CIRCLE DEGENERACY OF SOURCE-PULL NOISE EXTRACTION

Conventions. F is the noise factor of the device, a linear power ratio, with the source at the standard noise temperature. All readings share one frequency and one bias, so the noise parameters are constants. The source admittance at the device input is Ys = Gs + jBs with Gs > 0. Y0 = 1/Z0 is real and positive, and the source reflection coefficient is Γ = (Y0 − Ys)/(Y0 + Ys) = u + jv. Write s = |Γ|² = u² + v²; Gs > 0 gives s < 1. The law to be fitted is

F = Fmin + (Rn/Gs)|Ys − Yopt|², with Yopt = Gopt + jBopt, Rn > 0, Gopt > 0.

A fit is called singular if its readings, even without error, leave some combination of the linear coefficients undetermined.

PROBLEM 1. Four linear unknowns

Write F as a linear function of four coefficients and recover the noise parameters from them.

Solution. Expand the square:
|Ys − Yopt|² = |Ys|² − 2GsGopt − 2BsBopt + |Yopt|².
Multiply by Rn/Gs and collect terms:

F = A + B|Ys|²/Gs + C/Gs + D Bs/Gs,
A = Fmin − 2RnGopt, B = Rn, C = Rn|Yopt|², D = −2RnBopt.

For the inverse, 4BC − D² = 4Rn²(|Yopt|² − Bopt²) = 4Rn²Gopt². Since Rn and Gopt are positive,

Rn = B, Bopt = −D/(2B), Gopt = √(4BC − D²)/(2B), Fmin = A + √(4BC − D²).

The four coefficients and the four noise parameters therefore determine each other.

PROBLEM 2. The singular sets in the admittance plane

N source states are measured. For which sets of states is the fit of A, B, C, D singular?

Solution. State i contributes the row xᵢ = (1, |Ys|²/Gs, 1/Gs, Bs/Gs) to the N × 4 matrix X. The fit is singular if and only if a real vector w = (a, b, c, d) ≠ 0 exists with Xw = 0: adding any multiple of w to the coefficients then changes no fitted value.

Multiply each line of Xw = 0 by Gs > 0:

b(Gs² + Bs²) + aGs + dBs + c = 0 for every state.

Case b ≠ 0. Completing squares gives
(Gs + a/2b)² + (Bs + d/2b)² = (a² + d² − 4bc)/(4b²).
A state satisfies this equation, so the right side is not negative. If it is positive, all states lie on one circle. If it is zero, all states coincide, and a circle can be drawn through that point.

Case b = 0. If a and d were both zero, c would vanish too, against w ≠ 0. So aGs + dBs + c = 0 is a line.

Conversely, any circle or line through all states has an equation of this form with w ≠ 0. Hence the fit is singular if and only if all states lie on one circle or line of the Ys plane.

PROBLEM 3. The same sets on the Smith chart

Carry the criterion to the Γ plane.

Solution. Let y = Ys/Y0 = g + jb, where b now denotes the normalised susceptance. From y = (1 − Γ)/(1 + Γ),

g = (1 − s)/|1 + Γ|², b = −2v/|1 + Γ|², |y|² = |1 − Γ|²/|1 + Γ|².

With |1 ± Γ|² = 1 ± 2u + s, the normalised row becomes

(1, |y|²/g, 1/g, b/g) = (1 − s, 1 − 2u + s, 1 + 2u + s, −2v)/(1 − s).

Each entry is a combination of 1, u, v, s, so the row equals (1, u, v, s)T/(1 − s) with

T =
[ 1, 1, 1, 0]
[ 0, −2, 2, 0]
[ 0, 0, 0, −2]
[−1, 1, 1, 0], det T = −16.

Going back from y to Ys multiplies the second column by Y0 and the third by 1/Y0. This changes neither the rank nor a 4 × 4 determinant.

Because T is invertible, the fit is singular if and only if real numbers c₀, c₁, c₂, c₃, not all zero, satisfy c₀ + c₁u + c₂v + c₃s = 0 at every state. The case distinction of Problem 2, with (u, v) in place of (Gs, Bs), gives the result:

The fit is singular if and only if all source states lie on one circle or straight line of the Smith chart.

The circle may have any centre. A fixed linear two-port between tuner and device does not lift the degeneracy. With port 1 at the tuner and S₁₂S₂₁ ≠ 0,
Γ = S₂₂ + S₁₂S₂₁Γt/(1 − S₁₁Γt)
is a Möbius map of the tuner reflection Γt, and such maps take circles and lines to circles and lines.

PROBLEM 4. How many states, and how far off the circle

Find the smallest number of states that can suffice, and the determinant for that number.

Solution. With N < 4 the rank of X is at most N, so the fit is singular. Take N = 4. If the states are not all on one line, number them so that the first three form a triangle. Let Δ be its signed area, positive for counterclockwise order, and let its circumcircle have centre Γc = uc + jvc and radius Rc.

In the matrix with rows (1, u, v, s), add to the last column the combination −2uc·u − 2vc·v + (|Γc|² − Rc²)·1 of the others. The determinant is unchanged, and the last column becomes |Γ − Γc|² − Rc². It vanishes for the first three states. For the fourth it equals

p = |Γ₄ − Γc|² − Rc².

The remaining 3 × 3 determinant with rows (1, u, v) is 2Δ. Including T and the row factors,

det X = −32 Δ p / [(1 − |Γ₁|²)(1 − |Γ₂|²)(1 − |Γ₃|²)(1 − |Γ₄|²)].

Four states suffice if and only if they are not on a common circle or line. For N > 4, rank 4 means that some four rows are independent, so a nonsingular set contains four such states.

Check with Γ = 0, 1/2, j/2, −1/2. Here Δ = 1/8, Γc = (1 + j)/4, Rc² = 1/8 and p = 1/2. The formula and the direct determinant of the admittance rows both give −4.74.

PROBLEM 5. What a centred ring leaves open

All states have |Γ| = ρ with 0 < ρ < 1, and at least three are distinct. Find every set of noise parameters that fits the same readings.

Solution. Let Γo be the reflection coefficient that belongs to Yopt. Then
y − yopt = 2(Γo − Γ)/[(1 + Γ)(1 + Γo)],
and the noise law becomes

F = Fmin + k|Γ − Γo|²/(1 − s), k = 4Rn/(Z0|1 + Γo|²).

Multiply by 1 − s:

F(1 − s) = a₀ + a₁u + a₂v + a₃s,
a₀ = Fmin + k|Γo|², a₁ + ja₂ = −2kΓo, a₃ = k − Fmin.

On the ring s = ρ², so the readings fix a₁, a₂ and the sum H = a₀ + a₃ρ², but not a₀ and a₃ separately. Let a second set have k′ = κk. Equal a₁ and a₂ require k′Γo′ = kΓo, and equal H fixes Fmin′:

Γo′ = Γo/κ,
Fmin′ = Fmin + k[|Γo|²(1 − 1/κ) + ρ²(1 − κ)]/(1 − ρ²).

The condition |Γo′| < 1 requires κ > |Γo|. The ring thus fixes the angle of a nonzero Γo, while its magnitude, Fmin and k slide along a one-parameter family.

Subtracting the two laws at an arbitrary state gives

F′ − F = −k(κ − 1)(1 − |Γo|²/κ)(ρ² − s)/[(1 − ρ²)(1 − s)].

For κ ≠ 1 this vanishes on the ring and nowhere else in |Γ| < 1, because |Γo|²/κ < |Γo| < 1 when Γo ≠ 0, and the bracket is 1 when Γo = 0. One state off the ring therefore selects κ.

Physical admissibility narrows the family. A linear noisy two-port has
F = 1 + [Gu + Rn|Ys + Yc|²]/Gs, with Gu ≥ 0 and Yc = Gc + jBc.
Minimising gives Gopt² = Gc² + Gu/Rn and Fmin = 1 + 2Rn(Gopt + Gc). Since |Gc| ≤ Gopt,

1 ≤ Fmin ≤ 1 + 4RnGopt = 1 + k(1 − |Γo|²).

Conversely, any Fmin in this interval yields a Gc with |Gc| ≤ Gopt and so a Gu ≥ 0.

PROBLEM 6. One state off the ring

Take n ≥ 3 equally spaced ring states and one extra state Γe = ue + jve with |Γe| = r ≠ ρ. The readings of F have independent errors of equal standard deviation σ. Find the standard deviation of a₃ in an unweighted least-squares fit, and recover the noise parameters.

Solution. At the extra state a₀ + a₃r² = H − a₃(ρ² − r²), hence

a₃ = [H + a₁ue + a₂ve − (1 − r²)Fe]/(ρ² − r²).

For any H, a₁, a₂ this choice makes the residual of the extra state zero. The least-squares values of H, a₁, a₂ therefore come from the ring alone. With equal spacing, the sums of cos θ, sin θ and sin θ cos θ over the ring vanish, and those of cos²θ and sin²θ are n/2. So

H = (1 − ρ²)ΣFᵢ/n,
a₁ = 2(1 − ρ²)ΣFᵢcos θᵢ/(nρ), a₂ = 2(1 − ρ²)ΣFᵢsin θᵢ/(nρ).

These three are uncorrelated. Their variances are (1 − ρ²)²σ²/n for H and 2(1 − ρ²)²σ²/(nρ²) for each of a₁ and a₂. Adding the independent contributions,

σ(a₃) = σ √[(1 − ρ²)²(1 + 2r²/ρ²)/n + (1 − r²)²] / |ρ² − r²|.

The root stays positive as r → ρ, so σ(a₃) diverges there: the fit approaches singularity before it reaches it.

For the recovery, set S = a₀ + a₃ = H + (1 − ρ²)a₃ and q² = (a₁² + a₂²)/4. The definitions give S = k(1 + |Γo|²) and q = k|Γo|, so k² − Sk + q² = 0. The product of the roots is q², and |Γo| = q/k < 1 selects the larger root:

k = [S + √(S² − 4q²)]/2, Γo = −(a₁ + ja₂)/(2k),
Fmin = k − a₃, Rn = Z0k|1 + Γo|²/4.

PROBLEM 7. A MOSFET on an electronic tuner

A model MOSFET with a gate length of 40 nm is measured at 10 GHz with Z0 = 50 Ω. Its noise parameters are assumed: Fmin = 1.25, Rn = 25 Ω, |Γo| = 0.5, angle of Γo = 40°. The electronic tuner is programmed to 8 equally spaced states with |Γ| = 0.6 at the device input, starting at angle zero.
(a) Show by a second parameter set that this plan fails.
(b) Repair it with one more state, and compare positions for that state.

Solution (a). All states lie on one circle, so X has rank 3 despite the 8 readings. The assumed parameters give k = 0.992. Choose κ = 1.3 in Problem 5:

Quantity | set 1 | set 2
Fmin | 1.25 | 1.172
Rn in Ω | 25 | 28.0
|Γo| | 0.5 | 0.385
angle of Γo in degrees | 40 | 40
F at Γ = ρ | 1.4831 | 1.4831
F at Γ = −ρ | 2.9080 | 2.9080
F at Γ = 0 | 1.498 | 1.363

Both sets satisfy the admissibility interval of Problem 5, and they agree at every programmed state. Error-free readings on this ring cannot tell them apart.

The two sets call for different input networks. At the stated frequency the optimum source admittance of set 1 is a resistance of 134 Ω in parallel with an inductance of 2.50 nH. For set 2 the values are 102 Ω and 2.80 nH.

Solution (b). Add the matched state Γ = 0. It lies off the ring, so the rank becomes 4. The two sets differ there by F′ − F = −0.135, which decides between them.

At which source states can a reading tell set 1 from the other sets that fit the ring? The plot shows F′ − F from Problem 5 against |Γ| for three values of κ, with set 1 and ρ = 0.6 held fixed. All three curves cross zero at the ring and differ from zero everywhere else, so a state on the ring cannot select κ, whereas the matched state at the left edge can.

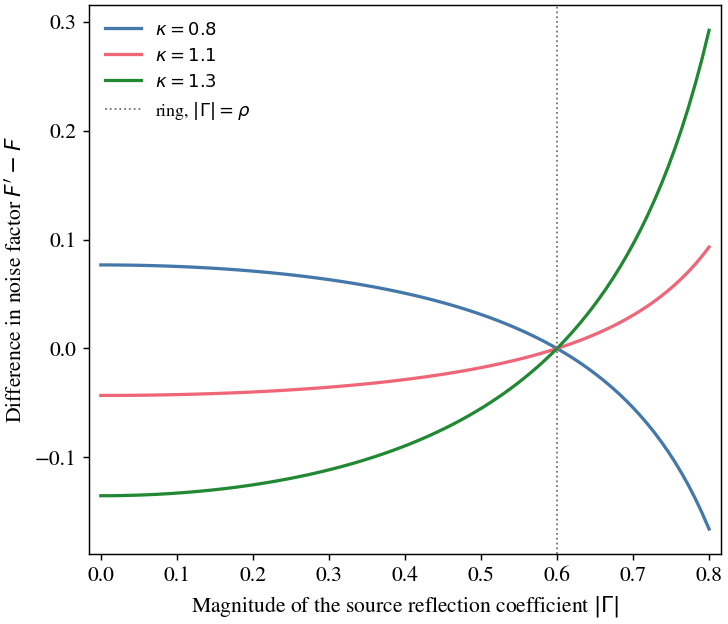

Now compare extra states at Γe = r on the positive real axis. Let the ring readings be error-free and let the extra reading be too high by ΔF = 0.02. By Problem 6, a₃ shifts by −(1 − r²)ΔF/(ρ² − r²), while H, a₁ and a₂ keep their values. The recovery formulas then give the last two columns below. The second column is the statistical factor for independent errors in all readings.

r | σ(a₃)/σ | extracted |Γo| | extracted Fmin
0 | 2.85 | 0.526 | 1.257
0.5 | 7.52 | 0.570 | 1.264
0.55 | 13.7 | 0.651 | 1.262

The model's true values are |Γo| = 0.5 and Fmin = 1.25. Among these three positions, the matched state gives the smallest σ(a₃) and the smallest error in |Γo|. Moving the extra state towards the ring increases both.

The repaired plan is the ring plus the matched state. Its 9 states do not share a circle or line, and the four noise parameters follow uniquely from error-free readings.